Student: The exercise gives four capacitances of silicon-stabilised tetragonal HfO₂ and asks for the two permittivities of a single grain. How can capacitors full of grains reveal that?

Lecturer: Through a model of how grains combine. The fourfold axis of a tetragonal grain is its optic axis. Call the relative permittivity along it a and across it b, both real and positive. We take the films to be linear, single-phase and free of pores, space charge and grain-boundary layers, with the same a and b in every grain. Read out the data.

Student: They are made for the exercise, so what we infer belongs to this model film. There are two thicknesses, t₁ = 40 nm and t₂ = 80 nm, with capacitances per area C₁ and C₂.

Random film (equiaxed grains, optic axes uniform over all directions): C₁ = 7.12 fF/µm², C₂ = 3.74 fF/µm².

Textured film (optic axes in the film plane): C₁ = 8.60 fF/µm², C₂ = 4.57 fF/µm².

Each reading has an independent relative standard error η = 0.5%. The thickness error is one common scale factor, independent of the readings, with relative standard error τ = 2%. Why do I need two thicknesses?

Lecturer: To remove the series capacitance of electrodes and interfaces. Write it as ε₀/s per area and take it to be the same at both thicknesses of a given film type. For parallel plates without fringing, around a film of permittivity κ along the normal,

u = ε₀/C = t/κ + s, so κ = (t₂ − t₁)/(u₂ − u₁). (1)

The random film gives κ = 35.6 and s = 0.12 nm. The textured film gives κ = 44.1 and s = 0.12 nm.

Student: But the textured film is a polycrystal too, with axes at every azimuth. Its κ must be some average.

Lecturer: Try a uniform field E along the normal. It is perpendicular to every optic axis, so D = ε₀bE in every grain. Both fields are uniform and satisfy all conditions at the grain boundaries. Hence b = 44.1.

For the random film, call the result k. We take its grains to be much smaller than the thickness, so that it acts as an isotropic medium. Now model each grain as a sphere of radius ρ embedded in that same medium, with a field E₀ far away.

Student: A sphere with a tensor inside? The usual solution is for a scalar.

Lecturer: Take E₀ along a principal axis with permittivity ε, and measure θ from it. A uniform interior field E along that axis gives a uniform, parallel D. The potential is −Er cos θ inside and (−E₀r + m/r²) cos θ outside. Continuity of the potential and of the normal component of D gives

E = E₀ − m/ρ³ and εE = k(E₀ + 2m/ρ³).

Eliminating m,

εE = 3kE₀ − 2kE, so E = 3kE₀/(ε + 2k). (2)

Other directions follow by superposition. Over random orientations the squared cosine between optic axis and applied field averages to 1/3, and transverse components cancel. So a has weight 1/3 and b has weight 2/3. Self-consistency demands that the mean interior field equal E₀:

k/(a + 2k) + 2k/(b + 2k) = 1. (3)

Student: Why match the field rather than the displacement?

Lecturer: You get both. Average the first form of (2): if the mean of E is E₀, the mean of εE is kE₀. Now clear the denominators in (3):

P(k) = 2k² − bk − ab = 0. (4)

The roots have the negative product −ab/2, so one of them is positive:

k = [b + √(b² + 8ab)]/4. (5)

Student: And I run that backwards.

Lecturer: Equation (4) is linear in a, so the inverse is unique:

a = k(2k − b)/b. (6)

A positive a requires k > b/2; data violating that would contradict the model. Ours have k/b = 0.808 and give a = 21.9.

Student: With readings good to 0.5%, I would quote a to the same precision.

Lecturer: Carry the errors through, to first order. Since δu/u = −δC/C, equation (1) gives, at fixed thicknesses,

δκ/κ = (u₂ δC₂/C₂ − u₁ δC₁/C₁)/(u₂ − u₁).

Independent errors add in quadrature, so the readings give κ the relative standard error

e = η√(u₁² + u₂²)/(u₂ − u₁). (7)

That is e_k = 1.19% for the random film and e_b = 1.21% for the textured one. Next take the logarithmic differential of (6):

δa/a = S δk/k − (S − 1) δb/b, with S = (4k − b)/(2k − b). (8)

Here S = 3.62. Written as S = 2 + b/(2k − b), it exceeds 3 whenever b/2 < k < b, and it diverges as k approaches b/2. The readings contribute 5.35% to the error of a.

Student: Then the thickness calibration, which is worse than the readings, will ruin it.

Lecturer: That error is shared. By (1) it changes k and b by the same fraction, and the coefficients in (8) add up to S − (S − 1) = 1. It passes through unamplified. The standard errors σ therefore obey

(σ_a/a)² = S²e_k² + (S − 1)²e_b² + τ²,

(σ_b/b)² = e_b² + τ². (9)

The result is a = 21.9 ± 1.3 and b = 44.1 ± 1.0. For the ratio, subtract δb/b from (8):

δ(a/b)/(a/b) = S(δk/k − δb/b).

The calibration cancels, leaving the relative standard error S√(e_k² + e_b²). Thus a/b = 0.50 ± 0.03.

Student: I still distrust the spheres. Why not use the arithmetic mean A = (a + 2b)/3, or the harmonic mean H = 3/(1/a + 2/b)?

Lecturer: Put them into the polynomial of (4):

P(A) = 2(a − b)²/9,

P(H) = −4ab(a − b)²/(2a + b)².

For positive arguments, P is negative below its positive root and positive above it. So H ≤ k ≤ A, with equality when a = b. These two means are also Wiener's bounds, which hold without the sphere premise for a statistically isotropic polycrystal of linear grains with positive permittivities. Solved for a, the bounds read

3k − 2b ≤ a ≤ 1/(3/k − 2/b), (10)

where the upper limit requires 3/k > 2/b, as our data satisfy. At the central values of k and b, this confines a between 18.7 and 25.7. Both ends lie more than two standard errors from our result, so the error bar in (9) is conditional on the sphere model.

The plot below shows the sphere result (5) and the means A and H as functions of a, with b held at 44.1. The three curves touch at a = b, and the horizontal line at the measured k = 35.6 meets A at a = 18.7, the sphere curve at 21.9 and H at 25.7. Because the curves rise slowly there, a modest gap between the bounds on k becomes a wider interval in a.

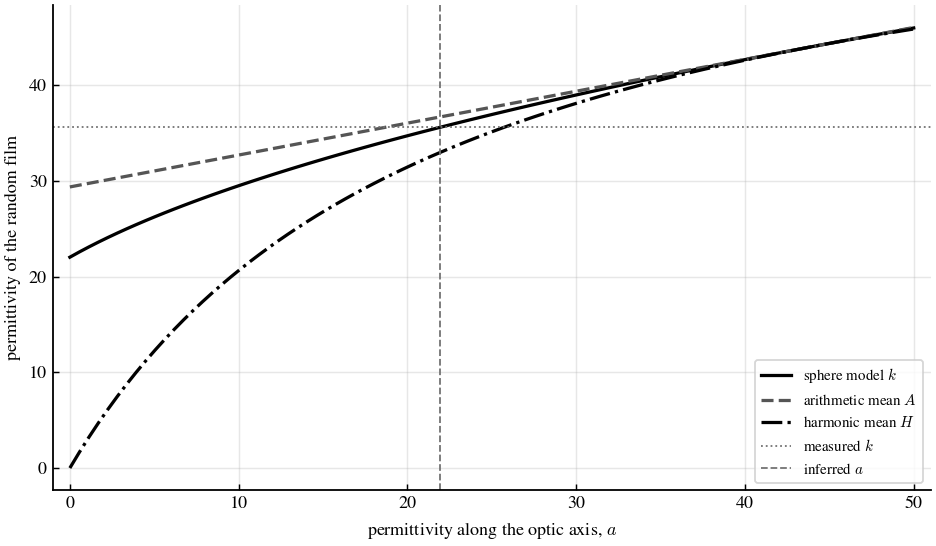

Student: But that model reproduces all four readings.

Lecturer: It has four unknowns: a, b and the two values of s. The agreement therefore does not test it. For a test, add films with all optic axes along the normal. The uniform-field argument then gives κ = a, to be compared with 21.9.

Student: Suppose I could afford just one textured series. Would that one have been the better choice?

Lecturer: Solve (4) for b instead, and rearrange (8):

b = 2k²/(k + a),

δb/b = [S δk/k + δa/a]/(S − 1) − 2(δa/a)/(S − 1) = [S δk/k − δa/a]/(S − 1).

For S > 3 the two coefficients are smaller in magnitude than 3/2 and 1/2. Give the directly measured a the same relative reading error, 1.21%, that our textured film had. The readings then contribute 1.71% to the inferred b, against the 5.35% they contributed to the inferred a. For these grains, with a < b, the inferred permittivity has the smaller relative error if you measure along the optic axis and let the random film supply b.